\section*{Ring-exposure calibration of backscatter range and ratio}

\subsection*{Premises and conventions}

A laterally uniform positive resist lies on a laterally uniform, flat blank. An electron beam of fixed accelerating voltage delivers the areal charge density, or dose, $D(\mathbf r)$. The derivation rests on four premises.

\begin{enumerate}
\item Energy deposition is linear in dose and invariant under lateral translation. At a fixed reference depth in the resist, the deposited energy density is
\begin{equation}
w(\boldsymbol\rho)=K\int D(\mathbf r)\,f(|\boldsymbol\rho-\mathbf r|)\,d^2r ,
\label{eq:conv}
\end{equation}
where $K$ is a constant and $f$ is normalised to unit integral over the plane.
\item The kernel is the sum of two Gaussians,
\begin{equation}
f(r)=\frac{1}{1+\eta}\left[\frac{e^{-r^2/\alpha^2}}{\pi\alpha^2}
+\eta\,\frac{e^{-r^2/\beta^2}}{\pi\beta^2}\right],\qquad 0<\alpha<\beta,\quad \eta>0 .
\label{eq:kernel}
\end{equation}
Here $\alpha$ is the forward range, $\beta$ the backscatter range, and $\eta$ the ratio of the backscattered to the forward-deposited energy. The ranges are $1/e$ radii, so the exponents contain no factor of 2.
\item After a fixed development, a point is clear if and only if $w\ge w_c$ at that point. The threshold $w_c$ is the same for all patterns.
\item The ring has uniform dose $D$ for $R<r<R_o$ and zero dose elsewhere.
\end{enumerate}

The normalisation of (\ref{eq:kernel}) follows from $\int_0^\infty 2\pi r\,e^{-r^2/\gamma^2}dr=\pi\gamma^2$, applied with $\gamma=\alpha$ and $\gamma=\beta$: the bracket integrates to $1+\eta$.

\subsection*{The pad as dose reference}

Consider first a uniformly exposed disc of radius $A$. With $u=r^2/\gamma^2$, each Gaussian contributes at the centre
\begin{equation}
\int_0^A \frac{2r}{\gamma^2}\,e^{-r^2/\gamma^2}\,dr
=\int_0^{A^2/\gamma^2}e^{-u}\,du=1-e^{-A^2/\gamma^2}.
\label{eq:disc}
\end{equation}
The central energy density is therefore
\begin{equation}
w(0)=KD\left[1-\frac{e^{-A^2/\alpha^2}+\eta\,e^{-A^2/\beta^2}}{1+\eta}\right]
\;\longrightarrow\; KD\qquad (A/\beta\to\infty).
\end{equation}
The clearing dose of a large pad, denoted $E_c$, thus satisfies $KE_c=w_c$. This relation eliminates both $K$ and $w_c$: for any pattern of uniform dose, a point clears when $D$ times the integral of $f$ over the exposed area, as seen from that point, reaches $E_c$.

\subsection*{Energy at the centre of a ring}

A ring is a disc of radius $R_o$ from which a disc of radius $R$ has been removed. Subtracting two results of the form (\ref{eq:disc}) for each Gaussian gives the exposed fraction of the kernel,
\begin{equation}
F=\frac{e^{-R^2/\alpha^2}-e^{-R_o^2/\alpha^2}
+\eta\left(e^{-R^2/\beta^2}-e^{-R_o^2/\beta^2}\right)}{1+\eta}.
\label{eq:ringfull}
\end{equation}
The centre clears at the dose $D_c$ for which $D_cF=E_c$. To isolate the leading term, factor out $\eta\,e^{-R^2/\beta^2}$:
\begin{equation}
F=\frac{\eta}{1+\eta}\,e^{-R^2/\beta^2}\,(1+\delta_\alpha-\delta_o),
\end{equation}
with
\begin{align}
\delta_\alpha&=\frac{1}{\eta}\,e^{R^2/\beta^2}
\left(e^{-R^2/\alpha^2}-e^{-R_o^2/\alpha^2}\right),\\
\delta_o&=e^{-(R_o^2-R^2)/\beta^2}.
\label{eq:deltao}
\end{align}
Taking the logarithm of $D_c/E_c=1/F$ yields
\begin{equation}
\ln\frac{D_c}{E_c}=\ln\frac{1+\eta}{\eta}+\frac{R^2}{\beta^2}
-\ln(1+\delta_\alpha-\delta_o).
\label{eq:exactlog}
\end{equation}

The last term vanishes when both corrections tend to zero. Dropping the negative term in $\delta_\alpha$ gives the bound
\begin{equation}
0<\delta_\alpha<\frac{1}{\eta}
\exp\left[-R^2\left(\frac1{\alpha^2}-\frac1{\beta^2}\right)\right].
\label{eq:deltaa}
\end{equation}
The two conditions for the limiting law are therefore
\begin{equation}
\frac{1}{\eta}\exp\left[-R^2\left(\frac1{\alpha^2}-\frac1{\beta^2}\right)\right]\ll1,
\qquad R_o^2-R^2\gg\beta^2 .
\label{eq:conditions}
\end{equation}
For $\alpha\ll\beta$ and fixed $\eta$, the first is met when $R/\alpha$ is sufficiently large. The second concerns the exposed ring and not the outer radius alone. If the ring has width $W=R_o-R$, then
\begin{equation}
R_o^2-R^2=W(2R+W)\ge W^2,
\end{equation}
so $W\gg\beta$ is sufficient. Under conditions (\ref{eq:conditions}), the calibration law is
\begin{equation}
\boxed{\;\ln\frac{D_c}{E_c}=\ln\frac{1+\eta}{\eta}+\frac{R^2}{\beta^2}\;}
\label{eq:law}
\end{equation}
or, with $D_c$ and $E_c$ expressed in the same dose unit,
$\ln D_c=\ln[E_c(1+\eta)/\eta]+R^2/\beta^2$.

The intercept is an extrapolation from radii that satisfy the first condition. At $R=0$ and $R_o\to\infty$, equation (\ref{eq:ringfull}) gives $F=1$ and hence $D_c=E_c$, whereas the extrapolated line gives the larger dose $E_c(1+\eta)/\eta$. The difference arises because the forward term reaches the centre when the unexposed disc disappears.

\subsection*{The centre is the last point to clear}

In the limit $R_o\to\infty$, the exposed fraction at distance $\rho$ from the centre is one minus the contribution of the missing disc. Consider the Gaussian of range $\beta$ and set $t=r/\beta$, $s=\rho/\beta$ and $a=R/\beta$. The angular integral
\begin{equation}
\int_0^{2\pi}e^{2ts\cos\varphi}\,d\varphi=2\pi I_0(2ts)
\end{equation}
gives the missing contribution
\begin{equation}
G(s)=\int_0^a 2t\,e^{-t^2-s^2}I_0(2ts)\,dt ,
\end{equation}
where $I_n$ is the modified Bessel function of the first kind. From $I_0'(z)=I_1(z)$ and $[zI_1(z)]'=zI_0(z)$ one obtains
\begin{align}
\frac{\partial}{\partial s}\left[2t\,e^{-t^2-s^2}I_0(2ts)\right]
&=e^{-t^2-s^2}\left[4t^2I_1(2ts)-4ts\,I_0(2ts)\right]\nonumber\\
&=-\frac{\partial}{\partial t}\left[2t\,e^{-t^2-s^2}I_1(2ts)\right].
\label{eq:bessel}
\end{align}
Integration over $t$ from 0 to $a$ then leaves the boundary term at $a$,
\begin{equation}
\frac{dG}{ds}=-2a\,e^{-a^2-s^2}I_1(2as)<0\qquad(s>0).
\end{equation}
The same calculation with $\alpha$ in place of $\beta$ covers the forward term. The missing contribution is thus largest at the centre, and the deposited energy is smallest there. In this limit, $D_c$ is also the dose at which the last resist inside the ring clears.

\subsection*{Slope, intercept and parameters}

Let $x=R^2$ and $y=\ln(D_c/E_c)$. Equation (\ref{eq:law}) is the straight line $y=b+mx$ with
\begin{equation}
m=\frac1{\beta^2},\qquad b=\ln\left(1+\frac1\eta\right).
\end{equation}
Inversion gives
\begin{equation}
\beta=m^{-1/2},\qquad \eta=\frac{1}{e^b-1}.
\label{eq:invert}
\end{equation}
Positive $m$ and $b$ are required for positive, finite parameters.

Two radii suffice for the range, because subtracting their equations removes $E_c$ and $\eta$:
\begin{equation}
\ln\frac{D_{c,2}}{D_{c,1}}=\frac{R_2^2-R_1^2}{\beta^2}.
\end{equation}
The ratio $\eta$ requires the pad dose as well. A common calibration factor in all doses, including that of the pad, cancels in $D_c/E_c$ and changes neither parameter.

For $n>2$ readings with at least two different radii, minimise
\begin{equation}
Q(b,m)=\sum_{i=1}^n(y_i-b-mx_i)^2 .
\end{equation}
Setting $\partial Q/\partial b=0$ gives $b=\bar y-m\bar x$, where bars denote arithmetic means. Substituting this into $\partial Q/\partial m=0$ gives
\begin{equation}
m=\frac{\sum_i(x_i-\bar x)(y_i-\bar y)}{S_{xx}},\qquad
S_{xx}=\sum_i(x_i-\bar x)^2 .
\label{eq:fit}
\end{equation}
Since $Q$ is a convex quadratic function and $S_{xx}>0$, this stationary point is the unique minimum.

\subsection*{Propagation of dose errors}

Assume that the radii are free of error and that the errors of $\ln D_{c,i}$ are independent, with zero mean and common variance $\sigma^2$. Let $\ln E_c$ have an independent error of standard deviation $\sigma_E$. The pad error shifts all $y_i$ equally, so it cancels in $y_i-\bar y$ and leaves the slope unchanged.

Write the slope as $m=\sum_i c_iy_i$ with $c_i=(x_i-\bar x)/S_{xx}$. Then $\sum_i c_i^2=1/S_{xx}$, and $\sum_i c_i=0$ makes the ring errors of $m$ and $\bar y$ uncorrelated. Applying this to $b=\bar y-m\bar x$ gives
\begin{equation}
\sigma_m^2=\frac{\sigma^2}{S_{xx}},\qquad
\sigma_b^2=\sigma^2\left(\frac1n+\frac{\bar x^2}{S_{xx}}\right)+\sigma_E^2 .
\end{equation}
By the residual-variance theorem of linear least squares, $s_y^2=Q_{\min}/(n-2)$ is an unbiased estimate of $\sigma^2$ under these premises.

Differentiating (\ref{eq:invert}) gives
\begin{equation}
\frac{d\beta}{dm}=-\frac{\beta^3}{2},\qquad
\frac{d\eta}{db}=-\frac{e^b}{(e^b-1)^2}=-\eta(1+\eta).
\end{equation}
To first order in the errors, the standard uncertainties are therefore
\begin{equation}
\sigma_\beta=\frac{\beta^3}{2}\,\sigma_m,\qquad
\sigma_\eta=\eta(1+\eta)\,\sigma_b .
\label{eq:errors}
\end{equation}

\subsection*{Numerical illustration}

Consider a model quartz mask blank carrying a positive resist and exposed at 50 kV. The doses below are constructed readings, and the parameters derived from them belong to this model. The large pad clears at $E_c=100\,\mu\mathrm{C/cm^2}$. All rings have outer radius $R_o=40\,\mu\mathrm{m}$. The forward range is assumed to be $\alpha=0.1\,\mu\mathrm{m}$, and the standard deviation of $\ln E_c$ is assumed to be $\sigma_E=0.02$.

The following table lists the readings, their logarithms and the ordinates of the line fitted by (\ref{eq:fit}).

\begin{center}
\begin{tabular}{cccc}
\hline
$R$ ($\mu$m) & $D_c$ ($\mu$C/cm$^2$) & $\ln(D_c/E_c)$ & $b+mR^2$\\
\hline
4 & 330 & 1.194 & 1.184\\
6 & 410 & 1.411 & 1.430\\
8 & 600 & 1.792 & 1.773\\
10 & 900 & 2.197 & 2.214\\
12 & 1580 & 2.760 & 2.753\\
\hline
\end{tabular}
\end{center}

The slope and intercept are
\begin{equation}
m=0.01226\,\mu\mathrm{m}^{-2},\qquad b=0.988.
\end{equation}
The residuals give $s_y=0.019$. Inserting this estimate for $\sigma$ in the error formulas and using (\ref{eq:invert}) and (\ref{eq:errors}) yields
\begin{align}
\beta&=(9.03\pm 0.07)\,\mu\mathrm{m},\\
\eta&=0.593\pm 0.024,
\end{align}
where the intervals are one standard uncertainty.

The least-squares fit (\ref{eq:fit}) is plotted with the five constructed readings as $\ln(D_c/E_c)$ against $R^2$, for the fixed outer radius $R_o=40\,\mu\mathrm{m}$ and pad dose $E_c=100\,\mu\mathrm{C/cm^2}$. The readings lie close to the straight line, whose slope gives $\beta$. Its extrapolation to $R^2=0$ meets the vertical axis at $b=0.988$, which gives $\eta$.

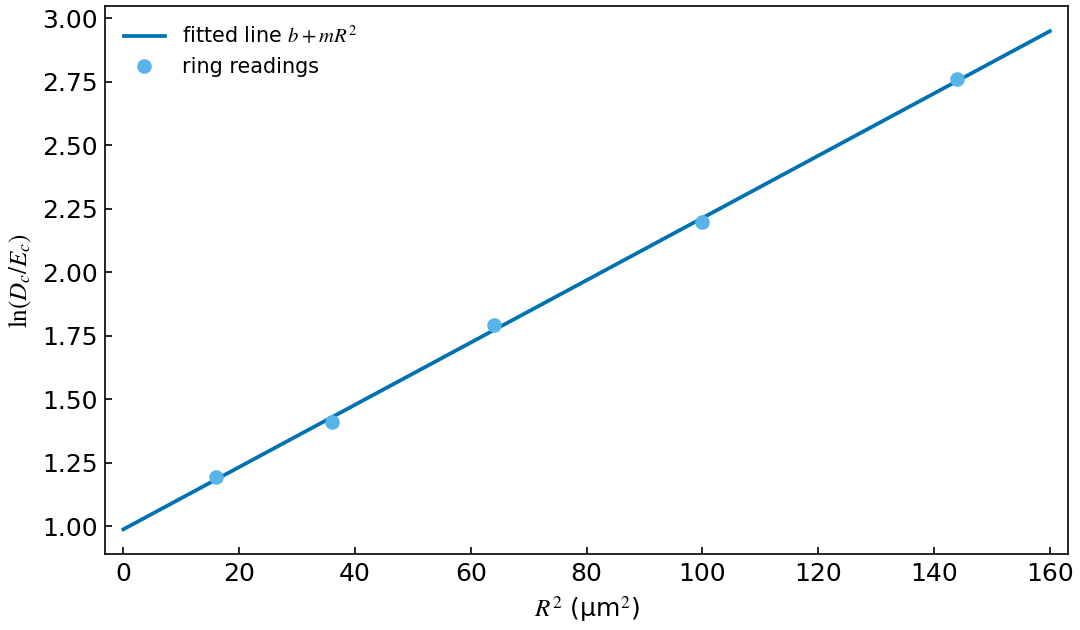

The two conditions can now be checked with the fitted parameters. The bound (\ref{eq:deltaa}) is largest at the smallest inner radius, and $\delta_o$ in (\ref{eq:deltao}) is largest at the largest inner radius. Both values are below 0.0001, which is smaller than the residual scatter $s_y$. The straight-line law is therefore consistent with the ring geometry used to obtain its two parameters.